Polar flattening and isodensity van der Waals radii: Br in a model of solid Br₂

Result

Let an atom have a p shell with one normalized radial function R(r) and with occupations n_z > 0 along its bond and n_x = n_y > 0 across it. The polar angle θ is measured from the outward continuation of the bond. The electron number density of the shell is

ρ(r, θ) = [3/(4π)] R(r)² (n_z cos²θ + n_x sin²θ) = ρ̄(r) f(θ),   (1)

where ρ̄ is the spherical average and

f(θ) = 3(n_z cos²θ + n_x sin²θ)/(n_z + 2n_x).

Define the van der Waals radius r_w(θ) as the distance at which ρ falls to a chosen value ρ_c, and define r₀ by ρ̄(r₀) = ρ_c. If the decay constant b = −∂ ln ρ/∂r is positive and is taken as constant over the range of radii concerned, then

r_w(θ) = r₀ + [ln f(θ)]/b,   (2)

Δ = r_w(90°) − r_w(0°) = [ln(n_x/n_z)]/b.   (3)

For n_z < n_x the flattening Δ is positive: the atom is smaller at its pole than at its equator. For an electron bound by an energy I in the Coulomb field of its core, b tends at large r to 2κ, with κ = √(2mI)/ħ and m the electron mass. In atomic units this limit is 2√(2I).

A Born–Mayer repulsion of exponent b with the angular prefactor f(θ₁)f(θ₂) equals a repulsion without angular prefactor between atoms of radii r_w(θ₁) and r_w(θ₂).

Problem

A model of solid Br₂ represents each Br atom by its 4p shell, with no density from other shells, from the bonded partner or from bond overlap. All its parameters are assumed, and the results belong to the model.

• The p_z orbital holds the atom's share of the bond pair, n_z = 1. The other two orbitals hold lone pairs, n_x = n_y = 2.

• All three orbitals have the binding energy I = 12 eV. In the outer region, which contains all radii considered, an electron has the potential energy −e²/(4πε₀r).

• The value of ρ_c is chosen so that r₀ = 1.9 Å.

• Two atoms of neighbouring molecules, a distance d apart, repel with an energy V proportional to the product of their densities at a point on the line between them. The densities are taken with constant b = b(r₀), and V equals V₀ = 20 meV when both are ρ_c.

• The rest of the crystal holds the orientations fixed and presses each such contact together with the same force, F = 50 meV/Å.

(a) Find b at r₀ and compare it with 2κ.

(b) Find the polar radius, the equatorial radius and Δ. Check them without taking b as constant.

(c) For pole–pole, pole–equator and equator–equator contacts, find the repulsion at d = 2r₀ and the equilibrium distance under the force F.

(d) Suppose that the equator–equator contact is longer than the pole–pole contact by δ = 0.3 Å. What n_z does this imply, with n_x and b unchanged?

Solution

Angular dependence of the density

With φ the azimuth about the bond, the three real p orbitals are √[3/(4π)] R(r) times cos θ, sin θ cos φ and sin θ sin φ. Square them, weight them with their occupations and add. Since n_x = n_y and cos²φ + sin²φ = 1, the azimuth drops out and the first form of (1) follows.

The averages of cos²θ and sin²θ over a sphere are 1/3 and 2/3. Hence ρ̄ = (n_z + 2n_x)R²/(4π), and division of ρ by ρ̄ gives the stated f(θ). For the given occupations,

f(0°) = 0.600,  f(90°) = 1.20.

Because ρ is a product of a radial and an angular factor, b = −2 d ln R/dr is independent of θ.

(a) Decay constant

Put u = rR, s = 2κr and ν = 1/(κa₀), where a₀ is the Bohr radius. In the outer region the radial Schrödinger equation for angular momentum l = 1 and energy −I becomes

d²u/ds² = (1/4 − ν/s + 2/s²) u.   (4)

For ν < 2 its decaying solution is u ∝ s² exp(−s/2) J₀(s), where

J_k(s) = ∫₀^∞ exp(−st) t^(1−ν+k) (1 + t)^(1+ν) dt.

To prove this, insert u into (4) and use dJ_k/ds = −J_(k+1). The equation reduces to

sJ₂ − (4 − s)J₁ − (2 − ν)J₀ = 0.

The left side is the integral over t of −d/dt[exp(−st) t^(2−ν) (1 + t)^(2+ν)]. It vanishes because the bracket is zero at both limits.

The radial function is therefore

R ∝ s exp(−s/2) J₀(s),   (5)

and its logarithmic derivative gives

b = 2κ(1 − 2/s + 2J₁/J₀).   (6)

At large s, Watson's lemma gives J₁/J₀ ≈ (2 − ν)/s. Thus b ≈ 2κ[1 + 2(1 − ν)/s], which tends to 2κ as stated.

The data give

κ = √(2mI)/ħ = 1.775 Å⁻¹,  ν = 1.065,  s₀ = 2κr₀ = 6.744,

so the condition ν < 2 is met. Numerical integration at s₀ gives J₁/J₀ = 0.1805, and by (6)

b = 3.549 Å⁻¹ × 1.064 = 3.778 Å⁻¹.

The decay constant at r₀ exceeds its limit 2κ by 6.4%.

(b) Radii

The condition ρ̄(r_w) f(θ) = ρ_c = ρ̄(r₀) reads, in logarithms,

2 ln[R(r₀)/R(r_w)] = ln f(θ).   (7)

The left side is the integral of b(r) from r₀ to r_w. For constant b it equals b(r_w − r₀), which proves (2). In the difference r_w(90°) − r_w(0°), both r₀ and the normalization of f cancel. Since f(90°)/f(0°) = n_x/n_z, this proves (3).

With b from part (a), 1/b = 0.2647 Å, and

r_w(0°) = 1.9 Å + 0.2647 Å × ln 0.600 = 1.765 Å,

r_w(90°) = 1.9 Å + 0.2647 Å × ln 1.20 = 1.948 Å,

Δ = 0.2647 Å × ln 2 = 0.183 Å.

The surface crosses the sphere of radius r₀ where f = 1. This requires cos²θ = 1/3, or θ = 54.7° on the outward side.

The curves of r_w(θ) for different axial occupations all cross r₀ at this one angle. They are drawn from (2) for the model's n_z = 1 and for n_z = 0.5 and 1.5, with n_x = 2, r₀ = 1.9 Å and b = 3.778 Å⁻¹ held fixed. As n_z falls, the pole moves inward by more than the equator moves outward, so most of the flattening Δ comes from the pole.

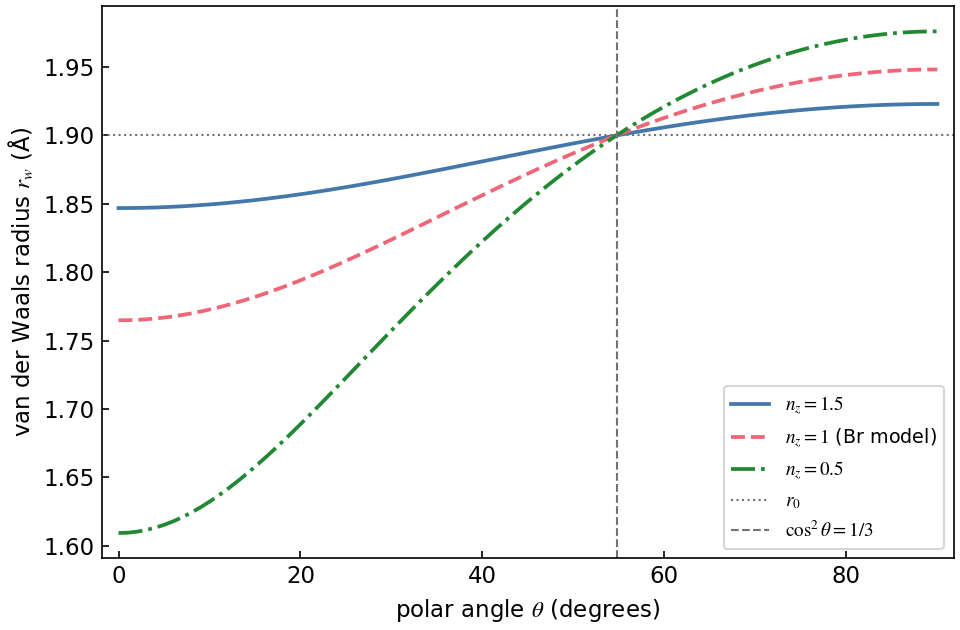

For the check, solve (7) numerically with the radial function (5). The radii are then 1.765 Å and 1.948 Å. Holding b at b(r₀) thus overestimates the model's flattening by 0.3%. Using the limit 2κ in (3) gives 0.195 Å, an overestimate of 6.8%.

(c) Repulsion and contact distances

For constant b the density is ρ = ρ_c f(θ) exp[−b(r − r₀)]. Let θ₁ and θ₂ be the polar angles at which each atom sees the other. A point on the line between them lies at a distance y from the first atom and d − y from the second. In the product of the two densities y cancels, which leaves the Born–Mayer form

V = V₀ f(θ₁) f(θ₂) exp[−b(d − 2r₀)].   (8)

By (2), f(θ) = exp[b(r_w(θ) − r₀)]. Substituting this for both factors gives

V = V₀ exp[−b(d − r_w(θ₁) − r_w(θ₂))].   (9)

Each angular prefactor has become a shift [ln f]/b of a radius, as stated. In particular, V = V₀ when the two isodensity surfaces meet on the line between the nuclei.

The repulsive force is −∂V/∂d = bV. It balances F at

d = r_w(θ₁) + r_w(θ₂) + [ln(bV₀/F)]/b.   (10)

This is a minimum of V + Fd, because ∂²V/∂d² = b²V > 0. Here bV₀ = 75.6 meV/Å, so the last term of (10) is 0.109 Å for every orientation. Equations (8) and (10) give:

Pole–pole (0°, 0°): V(2r₀) = 7.2 meV, d = 3.639 Å.

Pole–equator (0°, 90°): V(2r₀) = 14.4 meV, d = 3.822 Å.

Equator–equator (90°, 90°): V(2r₀) = 28.8 meV, d = 4.006 Å.

Turning one atom from pole to equator multiplies the repulsion at fixed distance by n_x/n_z. At fixed force it lengthens the contact by Δ. The longest and shortest contacts therefore differ by 2Δ = 0.367 Å, independently of V₀ and F.

(d) Occupation from the contact distances

Equations (3) and (10) give δ = 2[ln(n_x/n_z)]/b. Solving for the axial occupation,

n_z = n_x exp(−bδ/2) = 2 × exp(−3.778 Å⁻¹ × 0.150 Å) = 1.13.

In the model, a difference of 0.3 Å between the two contacts corresponds to a deficit of n_x − n_z = 0.87 electron in the orbital along the bond.